How high must a self-aligned via's dielectric cap be?

THE MODEL

Two parallel metal lines run side by side in a dielectric. Their top faces and the top face of the dielectric between them lie in one plane. In a cross-section, x runs horizontally from the target line towards its neighbour, and z runs upwards from the common plane.

• The target line fills x ≤ 0, z ≤ 0 near its facing edge.
• The neighbour fills x ≥ s, z ≤ 0 near its facing edge.
• A dielectric cap, grown by area-selective atomic layer deposition (ALD), covers the dielectric between them: 0 ≤ x ≤ s, 0 ≤ z ≤ h. Its top is flat and its side walls are vertical. The metal carries no cap.
• A fill dielectric covers everything. The via is etched through this fill. The etch stops on metal, on the cap and, if there is no cap, on the dielectric at z = 0. It removes none of these.
• The via's right edge is meant to stand at x = 0. A placement error moves it to x = δ, with δ ≥ 0. The via is wider than δ, so it still touches the target line.

The lines are uniform along their length, so the shortest distance to the neighbour can be found in this cross-section. "Clearance" means the shortest straight-line distance between the neighbour and any metal joined to the target line, the via included. The required clearance is c > 0.

PROBLEM 1. The shifted via without a cap

Let h = 0 and 0 ≤ δ ≤ s. Find the clearance, and state when it meets the requirement c.

Predict first: does the shift add to the spacing s or use it up?

Solution. The via's right edge moves from x = 0 to x = δ, while the neighbour's edge stays at x = s. The remaining horizontal gap is

  u = s − δ.

Without a cap, the bottom corner of the via is at (δ, 0) and the top corner of the neighbour is at (s, 0). These corners are a distance u apart. No point of the via or the target line has x > δ, and no point of the neighbour has x < s, so no pair of points is closer than u. The clearance is u.

The uncapped structure therefore meets the requirement if

  s − δ ≥ c.

If s − δ < c, something has to increase the distance without moving the via sideways. The cap does this by lifting part of the via.

PROBLEM 2. The part of the via that rests on the cap

Now let h ≥ 0. Find the shortest distance D between the neighbour and the part of the via that stands on the cap.

Pause and predict: which two points are closest? Sketch the cap as a rectangle and mark them before reading on.

Solution. The lifted part of the via fills 0 ≤ x ≤ δ, z ≥ h. Its corner nearest the neighbour is (δ, h). The neighbour's nearest corner is (s, 0). To prove that these are the closest points, write any other pair as

  via point: (δ − a, h + b)
  neighbour point: (s + p, −q)

with a, b, p and q all zero or positive. The horizontal separation is u + a + p and the vertical separation is h + b + q. The squared distance is

  (u + a + p)² + (h + b + q)²
  = u² + h² + 2u(a + p) + (a + p)² + 2h(b + q) + (b + q)².

Since u ≥ 0 and h ≥ 0, every term after u² + h² is zero or positive. The minimum is reached at a = b = p = q = 0, which is the pair of corners. Hence

  D = √(u² + h²) = √[(s − δ)² + h²].

The shortest path runs diagonally through the cap. The gap u and the height h are the two legs of a right triangle, and D is its hypotenuse.

Check: at h = 0 the formula returns D = u, as in Problem 1. At u = 0 it returns D = h, because the via corner then stands directly above the neighbour's corner.

PROBLEM 3. The part of the via that the cap does not lift

Find the clearance of the whole structure. Can a sufficiently high cap deliver any clearance one likes?

Predict: let h grow without bound in the formula for D. Then look for metal that has stayed where it was.

Solution. D grows without bound as h grows, but D describes the lifted part alone. Two other pieces of metal belong to the same conductor:

• the target line, which fills x ≤ 0, z ≤ 0;
• the stem of the via, which stands on the target line at x ≤ 0, z ≥ 0.

Every point of these pieces is at least a horizontal distance s from the neighbour. The points (0, 0) and (s, 0) are a distance s apart, so this bound is reached. The clearance of the whole structure is the smaller of the two distances:

  C = min{ s, √[(s − δ)² + h²] }.

The cap can restore the clearance that the shift took away, but it cannot raise C above s. A requirement c > s fails for every cap height. From here on, the premise is

  s ≥ c.

The height at which the cap stops helping follows from D = s:

  (s − δ)² + h² = s²
  h² = s² − (s − δ)² = δ(2s − δ)
  h_sat = √[δ(2s − δ)].

Below h_sat, more cap gives more clearance. Above it, C stays at s.

PROBLEM 4. The required cap height

For s ≥ c and 0 ≤ δ ≤ s, find the smallest h that gives C ≥ c. Then decide what happens if δ > s.

Before solving, predict how many cases there will be. Problem 1 has already supplied one boundary.

Solution. Since s ≥ c, the first entry in the minimum meets the requirement. What remains is

  √[(s − δ)² + h²] ≥ c.

Both sides are non-negative, so squaring preserves the inequality:

  h² ≥ c² − (s − δ)².

Case A: s − δ ≥ c. The right-hand side is zero or negative, and every h ≥ 0 satisfies the condition. No cap is needed.

Case B: 0 ≤ s − δ < c. The right-hand side is positive. Taking the non-negative root gives

  h ≥ h_min = √[c² − (s − δ)²].

The two cases join at s − δ = c, where the root in Case B falls to zero.

Does the required height stay within the range in which the cap still helps? Subtract the squares:

  h_sat² − h_min² = δ(2s − δ) − c² + (s − δ)² = s² − c² ≥ 0.

So h_min ≤ h_sat whenever s ≥ c.

Case C: δ > s. The via opening now extends over the neighbour. The cap ends at x = s and leaves the neighbour's metal uncovered, so the etch reaches that metal and the via touches it. The clearance is zero for every h. This is why the root formula carries the condition s − δ ≥ 0.

PROBLEM 5. What an extra bit of shift costs

In Case B, find how fast h_min rises with δ. Then find a safe estimate of the height needed when the shift grows by a further η, with 0 ≤ η ≤ u.

Predict: does one extra nanometre of shift cost less than, exactly or more than one nanometre of cap?

Solution. Differentiate h_min² = c² − (s − δ)² with respect to δ:

  2 h_min (dh_min/dδ) = 2(s − δ)
  dh_min/dδ = u/h_min.

The answer depends on the shape of the triangle. If u > h_min, the slope exceeds 1 and the cap must grow faster than the shift. Since u² + h_min² = c², this happens for u > c/√2. If u < c/√2, the slope is below 1.

The slope is never negative in Case B. A cap designed for the largest expected shift therefore also covers every smaller shift down to zero.

Now follow the tangent from δ to δ + η. It predicts the height h_min + ηu/h_min, while the true requirement is √[c² − (u − η)²]. Compare their squares:

  (h_min + ηu/h_min)² − [c² − (u − η)²]
  = h_min² + 2ηu + η²u²/h_min² − h_min² − 2ηu + η²
  = η²(u² + h_min²)/h_min²
  = η²c²/h_min² ≥ 0.

The tangent never falls below the true requirement. It is a safe estimate.

PROBLEM 6. Growing the cap with corrected selectivity

The cap is grown in supercycles. Each supercycle has three steps:

1. An inhibitor is applied to the metal.
2. n ALD cycles are run. The cap grows by g per cycle from the first cycle on. The metal stays bare for d cycles and then also gains g per cycle, with n ≥ d.
3. A correction etch removes a thickness e from the cap, and up to the same thickness from the stray film on the metal.

The inhibitor's action is fully renewed in each supercycle, and the dielectric keeps its growth rate. Find the condition for clean metal, the net cap growth b per supercycle, and the number M of complete supercycles needed for h_min > 0.

Pause: the etch cleans the metal, but what does it do to the cap? Write down both balances.

Solution. The metal gains film during n − d cycles. The stray film before the etch is (n − d)g thick. The etch clears it if

  (n − d)g ≤ e.

With this condition met, the next supercycle again starts on clean metal, and no stray film separates the via from the target line.

The cap gains ng and loses e, so its net growth is

  b = ng − e.

A cap forms if b > 0. The cleaning condition also limits b from above:

  b ≤ ng − (n − d)g = dg.

The longer the inhibitor holds, the more cap each supercycle can add. After M complete supercycles the height is Mb. The smallest sufficient whole number is

  M = ⌈h_min/b⌉,

where ⌈ ⌉ means rounding up to the next whole number unless the value is already whole.

PROBLEM 7. A via with a given spacing, shift and clearance

The nominal spacing is s = 10 nm, the shift is δ = 3 nm and the required clearance is c = 9 nm.

(a) Is a cap needed, and how high must it be?
(b) How many supercycles grow it, for a model process with assumed values g = 0.1 nm, n = 20, d = 17 and e = 0.4 nm?
(c) How much shift does the finished cap tolerate?

Predict an answer to (a) before calculating. One tempting idea is to make the cap as high as the missing clearance, c − u. Will that do?

Solution to (a). First check the premise: s exceeds c, so a cap can meet the requirement. The remaining gap is

  u = s − δ = 7 nm.

This is smaller than c, and it is not negative. Case B applies, and a cap is needed.

The tempting idea gives a cap of c − u = 2 nm. Its diagonal is

  √[u² + (c − u)²] = 7.28 nm,

which falls short of c. The height is a leg of the triangle and does not add directly to u. The correct height is

  h_min = √[c² − (s − δ)²] = 5.66 nm.

The cap must be at least this high. For comparison, it would stop adding clearance at h_sat = 7.14 nm, which is higher.

Each curve rises from the uncapped gap s − δ and turns flat at s, where more cap adds no clearance. The plot shows the clearance C of the whole structure against the cap height h for shifts of 1, 3 and 6 nm, with s fixed at 10 nm. The smallest shift meets the requirement c = 9 nm without a cap, the given shift meets it from h_min upwards, and the largest shift needs a still higher cap.

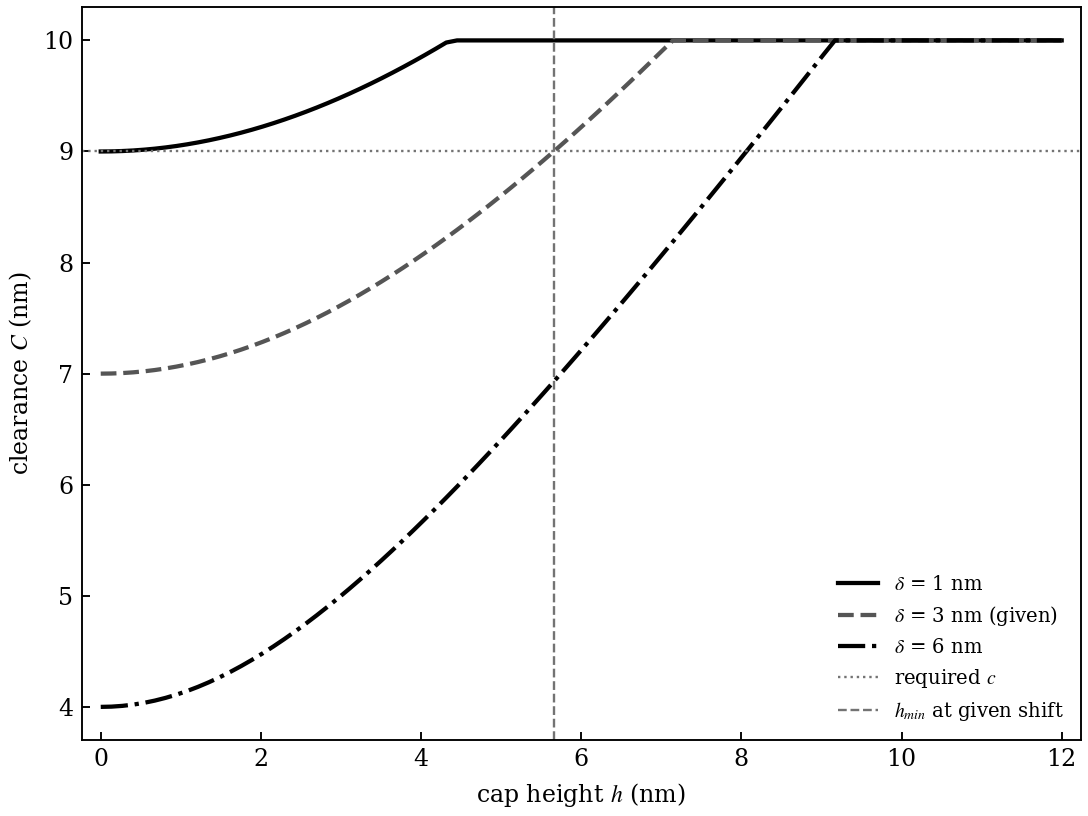

The slope at this point is u/h_min = 1.24. Each small extra shift thus costs more than its own size in cap height. For an extra shift of η = 0.5 nm, the tangent gives 6.28 nm and the full formula gives 6.22 nm. The tangent lies on the safe side, as Problem 5 proved.

Solution to (b). The stray film on the metal before each etch is

  (n − d)g = 0.300 nm,

which is thinner than e. The etch clears it. The net cap growth per supercycle is

  b = ng − e = 1.60 nm.

Now predict whether to round the quotient h_min/b = 3.54 up or down. Rounding down would leave the cap too low, so

  M = 4 supercycles, or 80 ALD cycles in total.

The finished cap in this model has the height

  H = Mb = 6.40 nm.

At the given shift, the diagonal distance is √(u² + H²) = 9.48 nm. This is above c and below s, so it is also the clearance of the whole structure.

Solution to (c). Rounding up has left some spare height. Set the diagonal for the cap height H equal to c and solve for the shift:

  (s − δ_max)² + H² = c²
  δ_max = s − √(c² − H²) = 3.67 nm.

The positive root is taken because the via edge must stay on the near side of the neighbour. The model cap thus tolerates 0.672 nm more than the given shift, which covers the extra 0.5 nm considered in (a).

The required cap height for the given spacing, shift and clearance is 5.66 nm. It follows from the geometry alone. The number of supercycles and the tolerated shift also depend on the assumed growth and etch values.